\section*{Electronic heat conductance of a metal--metal contact}

\subsection*{Conventions}

A plane interface separates metal 1 from metal 2, and currents are counted positive from 1 to 2. The electron charge is $-e$ with $e>0$. The electrons are independent and cross the interface elastically, so each keeps its total energy $E$. Heat carried by the lattice is left out: $G$ denotes the electronic conductance per unit area.

The electrons that arrive from side $i$ follow a Fermi function $f_i$ with electrochemical potential $\mu_i$ and temperature $T_i$. The differences $\Delta\mu=\mu_1-\mu_2$ and $\Delta T=T_1-T_2$ are small and enter to first order; $\mu$ and $T$ are the common values about which the expansion is made. Unless Problem 6 says otherwise, the voltage and the temperature drop of the contact are those between the two arriving populations. The specific resistance $AR$ (area times resistance) is defined at $\Delta T=0$, and $G$ is defined at zero electric current.

\subsection*{Problem 1: From transmission to conductances}

Let $\mathcal T(E)$ be the sum of the transmission probabilities of all arriving states of energy $E$, both spins included, per unit area. Find $AR$ and $G$ as integrals over $\mathcal T(E)$.

\paragraph{Solution.}
Take one transverse state with one spin. Its states moving towards the interface number $dk/2\pi$ per unit length, and they move at the speed $\hbar^{-1}dE/dk$. The product is an arrival rate $f\,dE/h$. The particle flow from 1 to 2 is therefore the integral of $\mathcal T_{12}f_1/h$, and the return flow is that of $\mathcal T_{21}f_2/h$. The Pauli factors for occupied final states cancel in the difference when $\mathcal T_{12}=\mathcal T_{21}$.

This equality follows from equilibrium. With equal $\mu$ and $T$ on both sides the net flow vanishes, whatever the value of $\mu$. Differentiating this condition with respect to $\mu$ and letting $T\to0$ gives $\mathcal T_{12}(\mu)=\mathcal T_{21}(\mu)$ for continuous transmission sums. One function $\mathcal T(E)$ thus serves both directions.

The particle current density $N$ and the heat current density $q$ are
\begin{equation}
N=\frac1h\int\mathcal T\,(f_1-f_2)\,dE,\qquad
q=\frac1h\int(E-\mu)\,\mathcal T\,(f_1-f_2)\,dE .
\end{equation}
Measuring the heat from $\mu_1$ or $\mu_2$ instead of $\mu$ changes $q$ by a product of $N$ and a potential difference, which is of second order.

The Fermi function depends on $(E-\mu)/k_BT$, so that
\begin{equation}
f_1-f_2=\left(-\frac{\partial f}{\partial E}\right)
\left[\Delta\mu+\frac{E-\mu}{T}\,\Delta T\right].
\end{equation}
With the moments
\begin{equation}
K_n=\frac1h\int\mathcal T(E)\,(E-\mu)^n
\left(-\frac{\partial f}{\partial E}\right)dE
\end{equation}
the two currents become
\begin{equation}
N=K_0\Delta\mu+K_1\frac{\Delta T}{T},\qquad
q=K_1\Delta\mu+K_2\frac{\Delta T}{T}.
\end{equation}

The electric current density is $J=-eN$, and the voltage is $V=V_1-V_2=-\Delta\mu/e$. At $\Delta T=0$ this gives $J=e^2K_0V$. At $J=0$ the potential difference adjusts to $\Delta\mu=-K_1\Delta T/(K_0T)$. Inserting it in $q$ gives the second result:
\begin{equation}
\frac1{AR}=e^2K_0,\qquad
G=\frac1T\left(K_2-\frac{K_1^2}{K_0}\right).
\label{eq:moments}
\end{equation}

\subsection*{Problem 2: The interfacial Wiedemann--Franz law}

Let $\mathcal T$ be smooth near $\mu$. Find the ratio of $G$ to $1/(AR)$ to lowest order in $T$, and then its first correction.

\paragraph{Solution.}
Set $x=(E-\mu)/k_BT$. The thermal weight becomes
\begin{equation}
-\frac{\partial f}{\partial E}\,dE=\frac{dx}{4\cosh^2(x/2)} .
\end{equation}
It is even in $x$, so its odd moments vanish. The even moments needed here are
\begin{equation}
\langle1\rangle=1,\qquad \langle x^2\rangle=\frac{\pi^2}{3},\qquad
\langle x^4\rangle=\frac{7\pi^4}{15}.
\end{equation}

At lowest order $\mathcal T$ takes its value at $\mu$. Then $K_0=\mathcal T/h$, $K_1=0$ and $K_2=(\pi^2/3)(k_BT)^2\mathcal T/h$. Equation \eqref{eq:moments} gives
\begin{equation}
G=\frac{L_0T}{AR},\qquad L_0=\frac{\pi^2k_B^2}{3e^2}.
\label{eq:wf}
\end{equation}
The Lorenz number is $L_0=$ 0.0244 mV$^2$/K$^2$. The transmission sum has cancelled: at this order two contacts with different $\mathcal T(\mu)$ share the same ratio.

For the correction, expand $\mathcal T(E)=\mathcal T(\mu)\,(1+sx+cx^2+\dots)$ with
\begin{equation}
s=k_BT\,\frac{\mathcal T'(\mu)}{\mathcal T(\mu)},\qquad
c=\frac{(k_BT)^2}{2}\,\frac{\mathcal T''(\mu)}{\mathcal T(\mu)} .
\end{equation}
In units of $\mathcal T(\mu)/h$ the moments are
\begin{align}
K_0&=1+\frac{\pi^2}{3}c, \qquad
K_1=k_BT\,\frac{\pi^2}{3}s,\\
K_2&=(k_BT)^2\left(\frac{\pi^2}{3}+\frac{7\pi^4}{15}c\right),
\end{align}
up to terms of higher order in $T$. The curvature changes $K_2/K_0$ by the relative amount $(7\pi^2/5-\pi^2/3)\,c=16\pi^2c/15$. The condition of zero current removes the relative amount $\pi^2s^2/3$. Hence
\begin{equation}
\frac{G\,AR}{L_0T}=1+\delta,\qquad
\delta=\frac{16\pi^2}{15}\,c-\frac{\pi^2}{3}\,s^2 ,
\label{eq:delta}
\end{equation}
where $\delta$ is proportional to $T^2$ and the next terms to $T^4$.

\subsection*{Problem 3: Heat arriving at the interface}

Each metal has an isotropic band with density of states $D(E)$ per unit volume, both spins included, and speed $v(E)$. Find the heat flow per unit area and kelvin that arrives from one side, in terms of the electronic heat capacity $\gamma T$ per unit volume and the Fermi speed $v_F$.

\paragraph{Solution.}
The velocity directions fill the sphere evenly. A fraction $\tfrac12\sin\theta\,d\theta$ of the electrons moves at an angle $\theta$ to the interface normal, with the normal speed $v\cos\theta$. The directions that lead to the interface contribute
\begin{equation}
\int_0^{\pi/2}v\cos\theta\;\tfrac12\sin\theta\,d\theta=\frac v4 .
\end{equation}
The arrival rate per unit area is therefore $\tfrac14Dvf\,dE$. Comparison with the rate $f\,dE/h$ per arriving state gives the number of such states per unit area:
\begin{equation}
M(E)=\frac{h}{4}\,D(E)\,v(E).
\label{eq:modes}
\end{equation}

At lowest order $D$ and $v$ take their values at the Fermi energy. The heat capacity per unit volume is then
\begin{equation}
\int(E-\mu)\,D\,\frac{\partial f}{\partial T}\,dE=\gamma T,\qquad
\gamma=\frac{\pi^2}{3}\,k_B^2D .
\end{equation}
The arriving heat flow contains the same integral with $D$ replaced by $Dv_F/4$. Its derivative with respect to temperature is
\begin{equation}
\frac{Z}{4},\qquad Z=\gamma Tv_F .
\label{eq:z}
\end{equation}

\subsection*{Problem 4: The diffuse mismatch model}

Assume that the interface scatters every arriving electron diffusely. The electron keeps its energy but loses all memory of its direction and of the side from which it came. Find the transmission probability, $G$ and $AR$.

\paragraph{Solution.}
Let $t_{12}$ be the probability that an electron from side 1 leaves into side 2. Because the side of origin is forgotten, an electron from side 2 also leaves into side 2 with probability $t_{12}$. It crosses to side 1 with probability $t_{21}=1-t_{12}$.

The equality of the two transmission sums found in Problem 1 reads $M_1t_{12}=M_2t_{21}$. Together the two conditions give
\begin{equation}
t_{12}=\frac{M_2}{M_1+M_2}=\frac{Z_2}{Z_1+Z_2}.
\end{equation}
The second form holds at the Fermi energy, where $M$ and $Z$ are both proportional to $Dv_F$ at a common temperature.

Of the arriving heat flow $Z_1/4$ per kelvin, the fraction $t_{12}$ crosses. At lowest order $K_1=0$, so zero current requires $\Delta\mu=0$ and no further term appears:
\begin{equation}
G=\frac{Z_1Z_2}{4\,(Z_1+Z_2)},\qquad
\frac1G=\frac4{Z_1}+\frac4{Z_2}.
\label{eq:dmm}
\end{equation}
Since $\gamma$ and $v_F$ do not depend on $T$ at this order, $G$ is proportional to $T$. For two equal metals $G=Z/8$, because half of the arriving electrons return. For $Z_2\gg Z_1$ the conductance tends to $Z_1/4$, the whole heat flow that arrives from side 1.

The plot below shows $G/Z_1$ against $Z_2/Z_1$ for the diffuse interface, together with the smaller of the two arriving heat flows per kelvin, $Z_1/4$ and $Z_2/4$, in the same unit. Far from $Z_2=Z_1$ on either side, the conductance approaches this smaller flow, so the metal with the smaller $Z$ sets its value. The two curves are furthest apart for equal metals, where $G$ is half of the arriving flow.

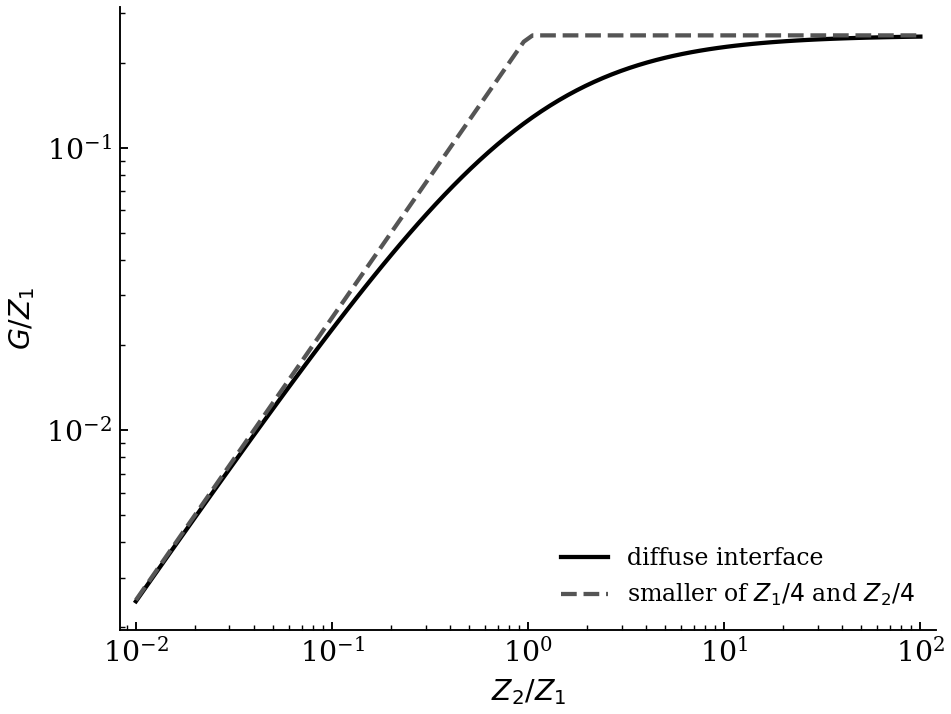

The transmission sum is
\begin{equation}
\mathcal T=M_1t_{12}=\frac{M_1M_2}{M_1+M_2},
\label{eq:tsum}
\end{equation}
and \eqref{eq:moments} with $K_0=\mathcal T/h$ yields
\begin{equation}
AR=\frac{h}{e^2}\left(\frac1{M_1}+\frac1{M_2}\right).
\label{eq:ar}
\end{equation}
From \eqref{eq:modes} and \eqref{eq:z}, $Z/4=(\pi^2/3)\,k_B^2T\,M/h$. Inserting this in \eqref{eq:dmm} and multiplying by \eqref{eq:ar} gives $G\,AR=L_0T$, in agreement with \eqref{eq:wf}.

\subsection*{Problem 5: Free electrons on both sides}

Both metals now have free electrons of mass $m_e$ and density $n_i$. Express $G$ and $AR$ through the Fermi wavenumbers, and find $s$ and $c$ for the diffuse interface.

\paragraph{Solution.}
The filled Fermi sphere gives $k_i=(3\pi^2n_i)^{1/3}$. The speed at the Fermi energy is $v_i=\hbar k_i/m_e$, and the density of states there is $D_i=m_ek_i/(\pi^2\hbar^2)$. Equations \eqref{eq:modes} and \eqref{eq:z} become
\begin{equation}
M_i=\frac{k_i^2}{2\pi},\qquad Z_i=\frac{k_B^2T\,k_i^2}{3\hbar}.
\end{equation}
The mass has dropped out, since it raises $D_i$ by the factor by which it lowers $v_i$. With \eqref{eq:dmm} and \eqref{eq:ar},
\begin{equation}
G=\frac{k_B^2T}{12\hbar}\,\frac{k_1^2k_2^2}{k_1^2+k_2^2},\qquad
AR=\frac{4\pi^2\hbar}{e^2}\left(\frac1{k_1^2}+\frac1{k_2^2}\right).
\end{equation}

For the energy dependence, let $\varepsilon_i=\hbar^2k_i^2/2m_e$ be the Fermi energy of side $i$ above its band bottom. At a distance $y=E-\mu$ from the common Fermi level, $M_i$ is proportional to $\varepsilon_i+y$. By \eqref{eq:tsum},
\begin{equation}
\mathcal T\propto
\frac{(\varepsilon_1+y)(\varepsilon_2+y)}{\varepsilon_1+\varepsilon_2+2y}.
\end{equation}
Expansion to second order in $y$ gives
\begin{equation}
s=k_BT\,\frac{\varepsilon_1^2+\varepsilon_2^2}
{\varepsilon_1\varepsilon_2(\varepsilon_1+\varepsilon_2)},\qquad
c=-(k_BT)^2\,\frac{(\varepsilon_1-\varepsilon_2)^2}
{\varepsilon_1\varepsilon_2(\varepsilon_1+\varepsilon_2)^2}.
\label{eq:sc}
\end{equation}
Since $c\le0$ and $s^2>0$, equation \eqref{eq:delta} gives $\delta<0$: in this model the first correction lowers the ratio $G\,AR/T$ below $L_0$.

\subsection*{Problem 6: Which temperature drop?}

At the diffuse interface, define the local temperature and electrochemical potential of each side by the average over all its electrons there, arriving and leaving. How do $G$ and $AR$ change when they refer to the drops of these local quantities?

\paragraph{Solution.}
Work at lowest order, with $M_1$ and $M_2$ taken at the Fermi energy. The states that leave into side 1 are filled by reflected electrons from side 1 and by transmitted electrons from side 2. Both kinds enter side 1 with the probability $M_1/(M_1+M_2)$. The occupation of the leaving states is therefore
\begin{equation}
f_m=\frac{M_1f_1+M_2f_2}{M_1+M_2}.
\end{equation}
Exchanging the labels 1 and 2 leaves this expression unchanged, so the states that leave into side 2 have the same occupation. To first order in the differences, $f_m$ is a Fermi function whose temperature $T_m$ and potential $\mu_m$ are the means of the arriving values with the same weights.

On each side half of the states arrive and half leave. The local temperatures are thus $(T_1+T_m)/2$ and $(T_2+T_m)/2$, and their difference is $\Delta T/2$. The local electrochemical potentials differ by $\Delta\mu/2$ for the same reason. The currents themselves have not changed, which gives
\begin{equation}
G_{\rm loc}=2G,\qquad (AR)_{\rm loc}=\frac{AR}{2},\qquad
G_{\rm loc}\,(AR)_{\rm loc}=L_0T .
\label{eq:loc}
\end{equation}
The interfacial Wiedemann--Franz law holds under either convention, provided that $G$ and $AR$ use the same one. Mixing the two conventions produces an error of a factor of 2.

\subsection*{Problem 7: A model Al/Cu contact at room temperature}

An Al/Cu contact at 300 K is represented by two free-electron metals with a diffuse interface. Side 1 stands for Al and has an assumed electron density of 200 nm$^{-3}$. Side 2 stands for Cu and has an assumed density of 80 nm$^{-3}$.

(a) Find $G$ and $AR$. (b) Find the first correction to the Wiedemann--Franz ratio. (c) Find the temperature drop for a heat flux of 1 GW/m$^2$. (d) The diffuse assumption is now replaced by a given resistance $AR=$ 2 m$\Omega\,\mu$m$^2$ of a second model contact. Find its $G$.

\paragraph{Solution.}
(a) The formulas of Problems 3 and 5 give the following values.

\begin{center}
\begin{tabular}{lcc}
\hline
Model quantity & Side 1 & Side 2\\
\hline
$k_i$ (nm$^{-1}$) & 18.1 & 13.3\\
$\varepsilon_i$ (eV) & 12.5 & 6.77\\
$v_i$ (nm/fs) & 2.09 & 1.54\\
$\gamma_i$ (J\,m$^{-3}$K$^{-2}$) & 94.2 & 69.4\\
$Z_i$ (GW\,m$^{-2}$K$^{-1}$) & 59.2 & 32.1\\
\hline
\end{tabular}
\end{center}

An electron that arrives from side 1 crosses with the probability $t_{12}=$ 0.352. Equation \eqref{eq:dmm} gives
\begin{center}
$G=$ 5.20 GW\,m$^{-2}$K$^{-1}$,
\end{center}
and \eqref{eq:ar} gives
\begin{center}
$AR=$ 1.41 m$\Omega\,\mu$m$^2$.
\end{center}
The conductance of the model contact lies between 1 and 10 GW\,m$^{-2}$K$^{-1}$. Dividing $L_0T$ by this $AR$ returns the same $G$. In the convention of local temperatures, \eqref{eq:loc} doubles the conductance to 10.4 GW\,m$^{-2}$K$^{-1}$ and halves the specific resistance to 0.704 m$\Omega\,\mu$m$^2$.

(b) Equations \eqref{eq:sc} and \eqref{eq:delta} lower the ratio $G\,AR/(L_0T)$ by 41 parts per million. For this model contact the lowest order therefore gives the ratio to better than one part in ten thousand.

(c) The drop between the arriving populations is $\Delta T=q/G=$ 0.192 K. The local temperatures differ by half of this, 0.0961 K.

(d) Equation \eqref{eq:wf} needs no assumption about how the electrons are scattered, as long as they cross elastically and $\mathcal T$ varies little over the thermal window. With $AR$ and $G$ both referred to the arriving populations, the given resistance yields
\begin{center}
$G=L_0T/(AR)=$ 3.66 GW\,m$^{-2}$K$^{-1}$.
\end{center}